\section{Sharpening of in-plane texture under ion-assisted selection}

A film grows under an oblique ion beam. Its grains share one crystal axis along the surface normal and differ in their azimuth about that normal. The beam direction makes one azimuth favourable, and grains near it gain surface area from the others. This page derives how the spread of azimuths falls with film thickness. For a Gaussian start of standard deviation $w_0$ the result is
\begin{equation}
\frac{1}{w(h)^2}=\frac{1}{w_0^2}+b\,h ,
\label{eq:result}
\end{equation}
where $b$ measures how steeply the selection penalty rises away from the favoured azimuth.

\subsection{Conventions and premises}

The thickness $h$ is counted from the level at which the initial distribution is specified, so that level is $h=0$. The angle $p$ is the azimuth of a grain relative to the favoured azimuth, in radians. The quantity $f(p,h)\,dp$ is the fraction of the film's top surface occupied by grains with azimuth between $p$ and $p+dp$. Hence
\begin{equation}
\int f(p,h)\,dp=1 .
\label{eq:norm}
\end{equation}
An average over the surface at thickness $h$ is written $\langle g\rangle=\int g(p)f(p,h)\,dp$. The width $w$ is the standard deviation of $p$.

The premises are these.
\begin{enumerate}
\item Grains keep their azimuth as they grow, and no new grains nucleate. The distribution changes through the exchange of surface area alone.
\item Neighbouring grains have independent azimuths. The amount of contact between the classes $p$ and $q$ is then proportional to $f(p,h)f(q,h)$.
\item Each azimuth has a penalty $s(p)\ge 0$ with a finite initial average. Per unit of added thickness, the net area passing from class $q$ to class $p$ is $[s(q)-s(p)]\,f(p,h)f(q,h)\,dp\,dq$. The constant of proportionality is absorbed in $s$, which therefore has the unit of an inverse length.
\item The beam and the deposition conditions are steady, so $s$ does not depend on $h$.
\item The penalty is harmonic, $s(p)=bp^2/2$ with $b>0$.
\item The initial distribution is a Gaussian centred on $p=0$, and $p$ is treated as running over the whole real line.
\end{enumerate}

The harmonic form is the leading term at a smooth minimum. At the favoured azimuth $s'(0)=0$, and the first varying term in the Taylor series is $s''(0)p^2/2$, so $b=s''(0)$. A constant $s(0)$ cancels from the difference $s(q)-s(p)$ and may be set to zero. Since radians are dimensionless, $b$ is also an inverse length.

\subsection{From area exchange to the selection equation}

The gain of class $p$ is the sum of its exchanges with every class $q$:
\begin{equation}
\frac{\partial f(p,h)}{\partial h}
=f(p,h)\int [s(q)-s(p)]\,f(q,h)\,dq .
\end{equation}
In the first term the integral is $\langle s\rangle$. In the second, $s(p)$ leaves the integral and the remaining factor is 1 by \eqref{eq:norm}. Therefore
\begin{equation}
\frac{\partial f}{\partial h}=-\bigl(s(p)-\langle s\rangle\bigr)f .
\label{eq:selection}
\end{equation}
A class grows when its penalty is below the current average and shrinks when it is above. Integrating the right-hand side over $p$ gives $-\langle s\rangle+\langle s\rangle=0$, so the total area is conserved.

\subsection{Solution for a general penalty}

Equation \eqref{eq:selection} is nonlinear, because $\langle s\rangle$ depends on $f$. This average is the same for every azimuth, however, and can be removed with an integrating factor. Define
\begin{equation}
\Lambda(h)=\int_0^h\langle s\rangle(h')\,dh' .
\end{equation}
Then $\Lambda'=\langle s\rangle$, and the product rule with \eqref{eq:selection} gives
\begin{equation}
\frac{\partial}{\partial h}\left[f\,e^{s(p)h-\Lambda(h)}\right]
=\left[\frac{\partial f}{\partial h}+\bigl(s-\langle s\rangle\bigr)f\right]e^{sh-\Lambda}=0 .
\end{equation}
The bracket keeps its value at $h=0$, which is $f_0(p)=f(p,0)$. Thus $f=f_0e^{-sh}e^{\Lambda}$. Normalisation fixes the common factor, $e^{-\Lambda}=Z$, and
\begin{equation}
f(p,h)=\frac{f_0(p)\,e^{-s(p)h}}{Z(h)},\qquad
Z(h)=\int f_0(p)\,e^{-s(p)h}\,dp .
\label{eq:general}
\end{equation}
This is consistent with the definition of $\Lambda$, since
\begin{equation}
-\frac{d\ln Z}{dh}=\frac{1}{Z}\int s\,f_0\,e^{-sh}\,dp=\langle s\rangle .
\end{equation}
Differentiation under the integral is allowed because $s f_0e^{-sh}\le s f_0$, and $sf_0$ has a finite integral by premise 3.

\subsection{The Gaussian stays Gaussian}

Now insert the harmonic penalty and
\begin{equation}
f_0(p)=\frac{1}{\sqrt{2\pi}\,w_0}\,e^{-p^2/(2w_0^2)} .
\end{equation}
The exponents in \eqref{eq:general} add:
\begin{equation}
-\frac{p^2}{2w_0^2}-\frac{b h p^2}{2}
=-\frac{p^2}{2}\left(\frac{1}{w_0^2}+bh\right)
=-\frac{p^2}{2w^2},
\end{equation}
with $w$ given by \eqref{eq:result}. The Gaussian integral $\int e^{-p^2/(2w^2)}dp=\sqrt{2\pi}\,w$ yields
\begin{equation}
Z(h)=\frac{w}{w_0}=\frac{1}{\sqrt{1+bhw_0^2}} ,
\end{equation}
and hence
\begin{equation}
f(p,h)=\frac{1}{\sqrt{2\pi}\,w(h)}\,e^{-p^2/[2w(h)^2]} .
\end{equation}
The distribution is a normalised Gaussian at every $h\ge0$, and its standard deviation obeys \eqref{eq:result}.

The second moment gives the same law by a separate route. Multiply \eqref{eq:selection} by $p^2$ and integrate:
\begin{equation}
\frac{d\langle p^2\rangle}{dh}
=-\frac b2\left(\langle p^4\rangle-\langle p^2\rangle^2\right).
\end{equation}
For a centred Gaussian $\langle p^2\rangle=w^2$ and $\langle p^4\rangle=3w^4$. The right-hand side is $-bw^4$, so
\begin{equation}
\frac{d(w^2)}{dh}=-b\,w^4
\quad\Longrightarrow\quad
\frac{d}{dh}\left(\frac{1}{w^2}\right)=b .
\end{equation}
Integration from $0$ to $h$ returns \eqref{eq:result}.

The average penalty is $\langle s\rangle=bw^2/2$, which turns \eqref{eq:selection} into
\begin{equation}
\frac{\partial f}{\partial h}=\frac b2\,(w^2-p^2)\,f .
\end{equation}
Classes with $|p|<w$ gain area and classes with $|p|>w$ lose it. As $w$ falls, a class with $0<|p|<w_0$ first gains, reaches its largest share when $w(h)=|p|$, and then loses.

\subsection{Thick-film limit and useful forms}

Introduce the selection length $h_0=1/(bw_0^2)$. Then
\begin{equation}
w(h)=\frac{w_0}{\sqrt{1+h/h_0}}
=\frac{1}{\sqrt{bh}}\,\frac{1}{\sqrt{1+h_0/h}} .
\label{eq:scaled}
\end{equation}
At $h=h_0$ the variance has halved. For $h/h_0\to\infty$ the last factor tends to 1, and
\begin{equation}
w(h)\to (bh)^{-1/2} .
\label{eq:limit}
\end{equation}
The initial width has dropped out. For finite $h$ the limiting form lies above the full result. Its relative excess is
\begin{equation}
\frac{(bh)^{-1/2}}{w(h)}-1=\sqrt{1+\frac{h_0}{h}}-1\le\frac{h_0}{2h},
\label{eq:excess}
\end{equation}
because $\sqrt{1+x}\le1+x/2$ for $x\ge0$.

Solving \eqref{eq:result} for the thickness that brings the width down to a target $w_t<w_0$ gives
\begin{equation}
h_t=\frac1b\left(\frac1{w_t^2}-\frac1{w_0^2}\right).
\label{eq:target}
\end{equation}
If the spread is quoted as a full width at half maximum $\Delta$, the condition $e^{-(\Delta/2)^2/(2w^2)}=1/2$ gives $\Delta=2\sqrt{2\ln2}\,w$.

A start centred on $p=m_0$ instead of $p=0$ is handled by completing the square:
\begin{equation}
-\frac{(p-m_0)^2}{2w_0^2}-\frac{bhp^2}{2}
=-\frac{(p-m)^2}{2w^2}+\text{terms without }p,
\qquad m=m_0\frac{w^2}{w_0^2}.
\end{equation}
The width law is unchanged. The centre moves towards the favoured azimuth, and since $m/w=m_0w/w_0^2$ the offset shrinks faster than the width.

\subsection{What the periodicity of the azimuth changes}

Suppose the crystal axis along the normal is fourfold. Azimuths that differ by $\pi/2$ are then equivalent, and the distinct ones fill the cell $-\pi/4<p\le\pi/4$. Solution \eqref{eq:general} still holds, with integrals over the cell. For the harmonic penalty and a Gaussian start cut off at the cell edges, the exponent is still $-p^2/(2w^2)$ and the parameter $w$ still follows \eqref{eq:result}. The normalisation alone changes. The share of the real-line Gaussian that lies outside the cell is
\begin{equation}
\epsilon(h)=\operatorname{erfc}\!\left(\frac{\pi}{4\sqrt2\,w(h)}\right),
\label{eq:tail}
\end{equation}
which decreases with $h$ because $w$ does.

A smooth periodic penalty with the same curvature at its minimum is
\begin{equation}
s(p)=\frac{b}{16}\,(1-\cos4p),\qquad s''(0)=b .
\end{equation}
Let the film start with no in-plane texture, $f_0=2/\pi$ on the cell. With $\kappa=bh/16$, and with $I_0$ the modified Bessel function of order zero, \eqref{eq:general} becomes
\begin{equation}
f(p,h)=\frac{2}{\pi}\,\frac{e^{\kappa\cos4p}}{I_0(\kappa)} .
\label{eq:periodic}
\end{equation}
This is not a Gaussian, yet its width has the same thick-film limit. Put $p=x/\sqrt{bh}$. At fixed $x$ the exponent $-s(p)h$ tends to $-x^2/2$ as $h\to\infty$. Within the cell, $1-\cos4p=2\sin^2 2p$ and $|\sin2p|\ge4|p|/\pi$, so
\begin{equation}
s(p)h\ge\frac{2bh\,p^2}{\pi^2}=\frac{2x^2}{\pi^2}.
\end{equation}
The integrands of the normalisation and of the second moment are thus bounded by integrable functions of $x$ that do not depend on $h$. By dominated convergence $bh\langle p^2\rangle\to1$, which is \eqref{eq:limit}. For this penalty the limit needs neither a Gaussian start nor a harmonic form across the whole cell.

\subsection{Numerical illustration: a model zirconia film}

Consider a model film of yttria-stabilised zirconia grown with an oblique ion beam, with an assumed fourfold axis along the normal. The assumed curvature of the penalty is $b=$ 0.1 nm$^{-1}$ and the assumed initial width is $w_0=$ 15 degrees. The numbers below belong to this model.

The initial width in radians is 0.262, and the selection length is $h_0=$ 146 nm. By \eqref{eq:tail}, the share of the initial Gaussian outside the azimuth cell is 0.27 percent. Equations \eqref{eq:result} and \eqref{eq:limit} give the following widths.

\begin{center}
\begin{tabular}{ccc}
$h$ (nm) & $w$ (degrees) & $(bh)^{-1/2}$ (degrees)\\
\hline
250 & 9.11 & 11.5\\
500 & 7.13 & 8.10\\
1000 & 5.35 & 5.73\\
2000 & 3.91 & 4.05
\end{tabular}
\end{center}

At $h=$ 1000 nm the product $bh$ is 100. Adding $1/w_0^2=$ 14.6 gives $1/w^2=$ 115, hence $w=$ 0.0934 rad, or 5.35 degrees. The full width at half maximum is 12.6 degrees. The limiting form exceeds $w$ by 7.05 percent, within the bound of 7.30 percent from \eqref{eq:excess}.

Films that start with different spreads of azimuth draw together as they thicken, and all approach the limiting form from below. The figure shows the width $w(h)$ from \eqref{eq:result} for initial widths of 15, 10 and 5 degrees, together with the limit \eqref{eq:limit}, all at $b=$ 0.1 nm$^{-1}$. The narrower the start, the thicker the film must be before its width comes close to the limit.

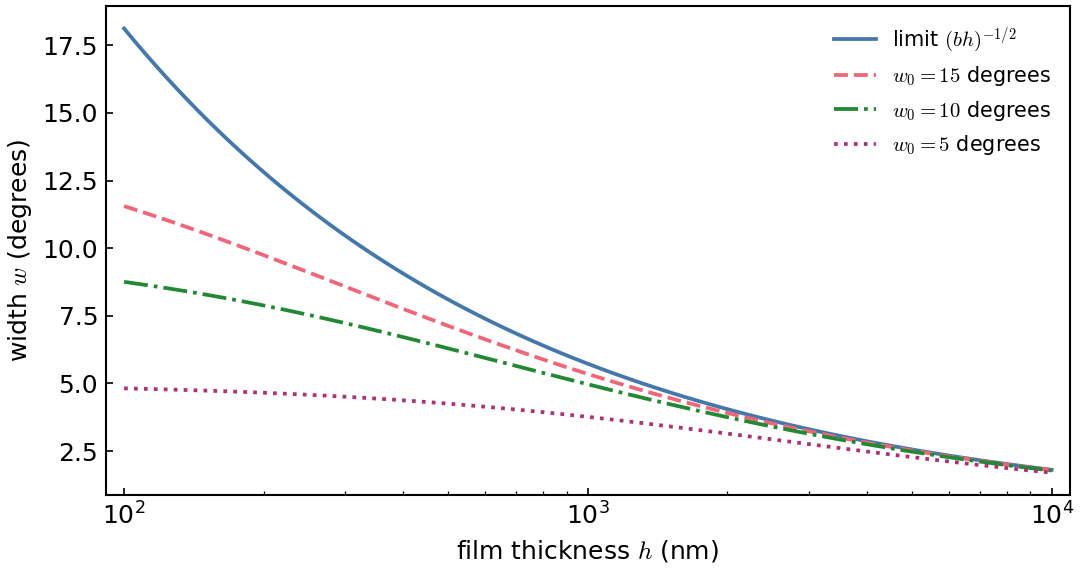

With the same $b$ and $h$, the periodic penalty and an untextured start give a root-mean-square azimuth of 6.01 degrees from \eqref{eq:periodic}. This is larger than both the Gaussian result and the limiting form at that thickness.

For a target width of 5 degrees, \eqref{eq:target} requires a thickness of $h_t=$ 1167 nm in the Gaussian model.